Dear Clara,

Isolating the program cell of an inhibited NAND string after precharge and before any word line moves leaves its channel at a higher potential than it would share with the rest of the boosted region. For a region of $m$ equal cells, the program cell included, with equal precharge and coupling ratio $r$, the extra potential is
\begin{equation}
\delta V = r\,(\Delta V_{\mathrm{pgm}}-\Delta V_{\mathrm{pass}})\left(1-\frac1m\right).
\label{gain}
\end{equation}
The problems below build this result and end with a region of two cells.

These are the conventions. Potentials are measured from the grounded body. Each channel is a conductor, and its capacitances do not depend on voltage. After precharge the select transistors are off and no charge leaks. All word lines start at the same level. The steps
\begin{equation}
G=\Delta V_{\mathrm{pgm}},\qquad P=\Delta V_{\mathrm{pass}},\qquad G>P>0,
\end{equation}
are measured from that level. The program word line rises by $G$, and each of the other $m-1$ word lines rises by $P$. Between the program cell and the other cells sits an ideal switch, which I call the cut. It has no capacitance and holds no charge. Closed, it joins the channels; open, it separates them.

\section*{Problem 1: One floating cell}

A charge-trap cell has a capacitance $C_b$ from gate to storage layer, $C_t$ from storage layer to channel, and $C_s$ from channel to body. The storage layer is treated as one node with fixed charge $Q_s$. How does the channel potential $V$ respond when the gate potential $V_G$ changes by $\Delta V_G$ and the channel charge changes by $\Delta Q$?

\textbf{Solution.} Let $\phi$ be the potential of the storage layer. The charges on the two floating nodes are
\begin{align}
Q_s&=C_b(\phi-V_G)+C_t(\phi-V),\label{store}\\
Q&=C_t(V-\phi)+C_sV.
\end{align}
Since $Q_s$ is fixed, the first line gives
\begin{equation}
\Delta\phi=\frac{C_b\,\Delta V_G+C_t\,\Delta V}{C_b+C_t}.
\end{equation}
Put this into the change of the second line. The terms in $C_t$ combine into the series capacitance of the gate stack:
\begin{equation}
\Delta Q=(C_g+C_s)\Delta V-C_g\,\Delta V_G,\qquad C_g=\frac{C_bC_t}{C_b+C_t}.
\label{charge}
\end{equation}
An isolated channel has $\Delta Q=0$, so
\begin{equation}
\Delta V=r\,\Delta V_G,\qquad r=\frac{C_g}{C_g+C_s}.
\label{one}
\end{equation}
The stored charge has dropped out. Cells with different stored charges therefore have the same $r$ if their three capacitances agree.

\section*{Problem 2: The common self-boosted value}

The cut is closed. All $m$ channels start at the precharge potential $V_0$ and remain joined while the word lines rise. Find their final common potential.

\textbf{Solution.} Charge can now pass from cell to cell, so (\ref{one}) does not hold for each cell separately. The conserved quantity is the total charge. Write (\ref{charge}) for cell $j$ with gate step $\Delta V_{G,j}$ and the common rise $\Delta V$, and add the $m$ equations:
\begin{equation}
0=m(C_g+C_s)\Delta V-C_g\sum_{j=1}^{m}\Delta V_{G,j}.
\end{equation}
The common rise is thus $r$ times the mean gate step. One step is $G$ and $m-1$ steps are $P$, hence
\begin{equation}
V_{\mathrm{com}}=V_0+r\,\frac{G+(m-1)P}{m}
=V_0+r\left(P+\frac{G-P}{m}\right).
\label{common}
\end{equation}
The second form separates two contributions. Every gate supplies the step $P$. The program gate adds the surplus $G-P$, and the joined channels spread its effect over $m$ equal cells.

\section*{Problem 3: The isolated program cell}

Now open the cut after precharge, before any word line moves. Find the potentials on both sides of the cut after the ramp, and compare the program cell with the common value.

\textbf{Solution.} The program channel is a single floating cell. Equation (\ref{one}) gives
\begin{equation}
V_{\mathrm{loc}}=V_0+rG.
\label{local}
\end{equation}
On the other side, all gate steps equal $P$. Their mean is $P$, and those channels reach
\begin{equation}
V_{\mathrm{rest}}=V_0+rP.
\label{rest}
\end{equation}
Subtracting (\ref{common}) from (\ref{local}) gives
\begin{equation}
V_{\mathrm{loc}}-V_{\mathrm{com}}
=r\left(G-P-\frac{G-P}{m}\right)
=r(G-P)\left(1-\frac1m\right),
\end{equation}
which is (\ref{gain}). The precharge potential cancels because both procedures start from the same $V_0$.

Two differences have to be kept apart when you compare potentials. The open cut has to withstand
\begin{equation}
V_{\mathrm{loc}}-V_{\mathrm{rest}}=r(G-P),
\label{barrier}
\end{equation}
with no factor $1-1/m$. The gain $\delta V$ compares the same cell under two procedures; the voltage across the cut compares two cells under one procedure.

\section*{Problem 4: When must the cut open?}

Suppose that all word lines first rise together by $P$ with the cut closed. The program word line then continues alone. The cut opens when its step has reached $s$, with $P\le s\le G$. What gain remains?

\textbf{Solution.} During the common rise all gate steps are equal, so every channel reaches $V_0+rP$. From there until the cut opens, the surplus $s-P$ is shared by $m$ cells. At the opening the channel potential is
\begin{equation}
V_{\mathrm{cut}}=V_0+rP+\frac{r}{m}(s-P).
\end{equation}
Afterwards the program channel is isolated and follows its gate with the full ratio $r$. Its final potential is $V_{\mathrm{cut}}+r(G-s)$. Subtracting (\ref{common}) leaves
\begin{equation}
\delta V(s)=r(G-s)\left(1-\frac1m\right).
\label{late}
\end{equation}
At $s=P$ this equals (\ref{gain}). Opening the cut at the end of the common rise therefore gives the same final potential as opening it before the rise. Each further volt of program step taken with the cut closed costs $r(1-1/m)$ volts of gain. At $s=G$ none is left.

\section*{Problem 5: The charge that isolation holds back}

Start from the final state of Problem 3 and close the cut with all gates held at their final levels. How much charge crosses it?

\textbf{Solution.} With fixed gates, (\ref{charge}) reduces to $\Delta Q=(C_g+C_s)\Delta V$ for each cell. The total charge and the gate levels are those of Problem 2, so the channels settle at $V_{\mathrm{com}}$. The program channel falls by $\delta V$ and gives up the positive charge
\begin{equation}
q=(C_g+C_s)\,\delta V=C_g(G-P)\left(1-\frac1m\right).
\label{q}
\end{equation}
Here I used $r(C_g+C_s)=C_g$. The account on the other side must agree. Each of the $m-1$ cells rises from $V_{\mathrm{rest}}$ to $V_{\mathrm{com}}$, that is by $r(G-P)/m$, and together they receive
\begin{equation}
(m-1)(C_g+C_s)\,\frac{r(G-P)}{m}=C_g(G-P)\left(1-\frac1m\right)=q.
\end{equation}
In terms of electrons, the flow runs from the pass cells into the program channel and lowers its potential. The open cut blocks this flow. The gain is the blocked charge divided by the capacitance $C_g+C_s$ of one cell.

\section*{Problem 6: How the gain grows with the region}

Keep $r$, $G$ and $P$ fixed. How much does the gain increase when the common region used for comparison grows from $m$ to $m+1$ cells?

\textbf{Solution.} The increase is
\begin{equation}
\delta V_{m+1}-\delta V_m=r(G-P)\left(\frac1m-\frac1{m+1}\right)=\frac{r(G-P)}{m(m+1)}.
\label{increment}
\end{equation}
For $m=1$ the program cell has no partner, and $\delta V_1=0$. The first partner adds $r(G-P)/2$, the second adds $r(G-P)/6$, and the increments continue to shrink. Their sum tends to $r(G-P)$ as $m$ grows without bound.

The local potential (\ref{local}) does not contain $m$. The growth of the gain comes entirely from the common value, which drops towards $V_0+rP$ as the surplus of one gate is spread over more cells. Two cells thus give half of the limiting gain.

\section*{Problem 7: What equal precharge contributes}

Let the program channel be precharged to $v_1$ and each of the other channels to $v_p$, with the cut open. Compare two procedures that start from these charges: either the cut stays open during the ramp, or it closes before the ramp and stays closed. What replaces (\ref{gain})?

\textbf{Solution.} With the cut open, the program channel ends at $v_1+rG$. With the cut closed, the total charge is conserved:
\begin{equation}
(V-v_1)-rG+(m-1)\left[(V-v_p)-rP\right]=0,
\end{equation}
where I divided by $C_g+C_s$. The common potential is
\begin{equation}
V=\frac{v_1+(m-1)v_p}{m}+r\,\frac{G+(m-1)P}{m}.
\end{equation}
The difference between the two procedures is
\begin{equation}
\delta V'=\left(1-\frac1m\right)\left[r(G-P)+v_1-v_p\right].
\label{unequal}
\end{equation}
For $v_1=v_p$ we recover (\ref{gain}). A program channel precharged lower than its partners loses part of the gain, because joining would have raised it before the ramp. The gain vanishes when $v_p-v_1=r(G-P)$.

\section*{Problem 8: Relief of the tunnel layer}

The inhibited program cell sees its full gate level under both procedures. By how much does isolation lower the voltage $\phi-V$ across its tunnel layer?

\textbf{Solution.} Solve (\ref{store}) for $\phi$ and subtract $V$:
\begin{equation}
\phi-V=\frac{Q_s+C_b(V_G-V)}{C_b+C_t}.
\label{tunnel}
\end{equation}
With $V_G$ and $Q_s$ unchanged, a channel that is higher by $\delta V$ lowers this voltage by
\begin{equation}
\delta U_t=\frac{C_b}{C_b+C_t}\,\delta V.
\label{relief}
\end{equation}
The remainder of $\delta V$ is taken off the blocking layer. If $\phi-V$ is positive under both procedures, its magnitude falls by $\delta U_t$.

\section*{Problem 9: Two cells remain in the boosted region}

Consider a model string in which two cells remain in the boosted region: the program cell and one pass cell. The word lines start at 2 V and end at 18 V and 10 V. Both channels are precharged to 1.5 V. In units of a common reference capacitance, the assumed values are $C_b=4$, $C_t=12$ and $C_s=2$. The model also assumes that a cell conducts when its gate lies above its channel.

(a) Find the common and local potentials and the gain.

(b) Find the gain if two pass cells, instead of one, remain beside the isolated program cell.

(c) Find the relief of the tunnel layer in case (a), with $Q_s=0$.

(d) Find the gain in case (a) if the word lines rise as in Problem 4 and the cut opens late, with the program word line already at 12 V.

(e) Find the gain in case (a) if the program channel is precharged 0.4 V lower than its partner.

\textbf{Solution.} The stack has $C_g=3.00$ in the same units, and the coupling ratio is $r=0.600$. The gate steps are $G=16.0$ V and $P=8.00$ V.

(a) The region contains two cells, so $m=2$. Equations (\ref{common}) and (\ref{local}) give
\begin{align}
V_{\mathrm{com}}&=V_0+\frac r2(G+P)=8.70\ \mathrm{V},\\
V_{\mathrm{loc}}&=V_0+rG=11.1\ \mathrm{V}.
\end{align}
Their difference is
\begin{equation}
\delta V=\frac r2\,(\Delta V_{\mathrm{pgm}}-\Delta V_{\mathrm{pass}})=2.40\ \mathrm{V}.
\label{two}
\end{equation}
The pass cell beside the open cut reaches 6.30 V, so the cut withstands 4.80 V, twice the gain.

The common value is reached if the pass cell conducts throughout the ramp. Let both word lines rise together to the pass level and the program word line continue alone. The joined channels start at 1.5 V under gates at 2 V. They reach 6.30 V when both gates are at 10 V, and end at 8.70 V with the pass gate still at 10 V. The pass gate lies above the channel at all three points. Between them its lead changes linearly with the gate step, so it stays positive, and the assumed conduction rule is met.

(b) The count in (\ref{gain}) includes the program cell. Two pass cells beside it mean $m=3$, and the gain becomes
\begin{equation}
\delta V=\frac{2r}{3}\,(\Delta V_{\mathrm{pgm}}-\Delta V_{\mathrm{pass}})=3.20\ \mathrm{V}.
\end{equation}
The local potential is the same as in (a); the common value has dropped to 7.90 V.

(c) Equation (\ref{tunnel}) gives 2.33 V across the tunnel layer with joined channels and 1.73 V with the program cell isolated. The relief is 0.600 V, in agreement with (\ref{relief}).

(d) The program step at the opening is $s=10.0$ V. Equation (\ref{late}) leaves a gain of 1.80 V.

How does the moment at which the cut opens affect the final potential of the program channel? The plot follows this channel through the ramp of Problem 4 for two cells with $r=0.600$, both precharged to 1.5 V, with the pass word line stopping at 10 V. The curves coincide up to the pass level; beyond it the channel climbs at only half the slope while the cut is closed, and a late opening restores the full slope but does not recover the potential already lost.

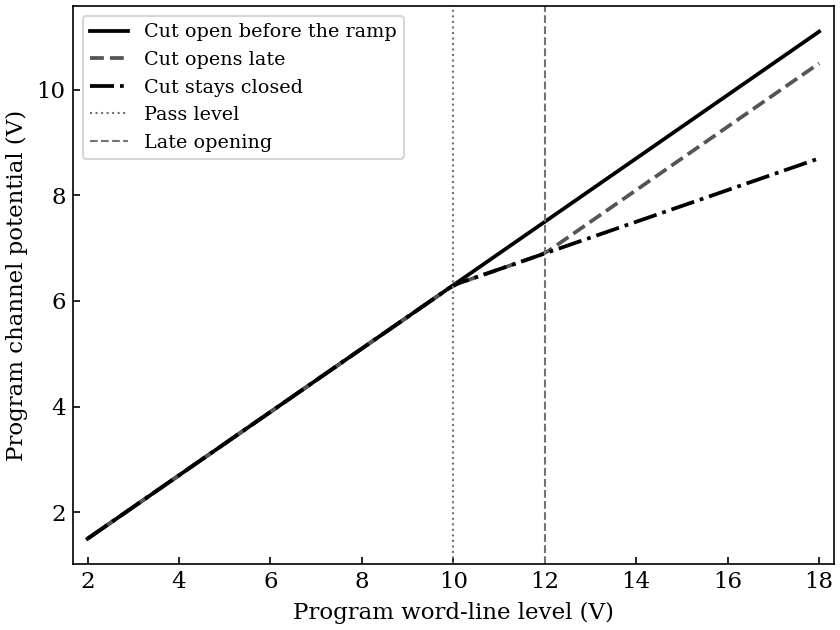

(e) In (\ref{unequal}), $v_1-v_p$ is now negative, and with $m=2$ half of the precharge deficit is lost. The gain is 2.20 V.

For your two-cell comparison, the working formula is (\ref{two}): isolation raises the program channel above the common self-boosted value by half the coupling ratio times the difference of the two gate steps. It rests on equal cells with constant capacitances, equal precharge, conserved charge, and a cut that opens either before the ramp or at the end of a common rise of all word lines to the pass level.

Yours,

Jonas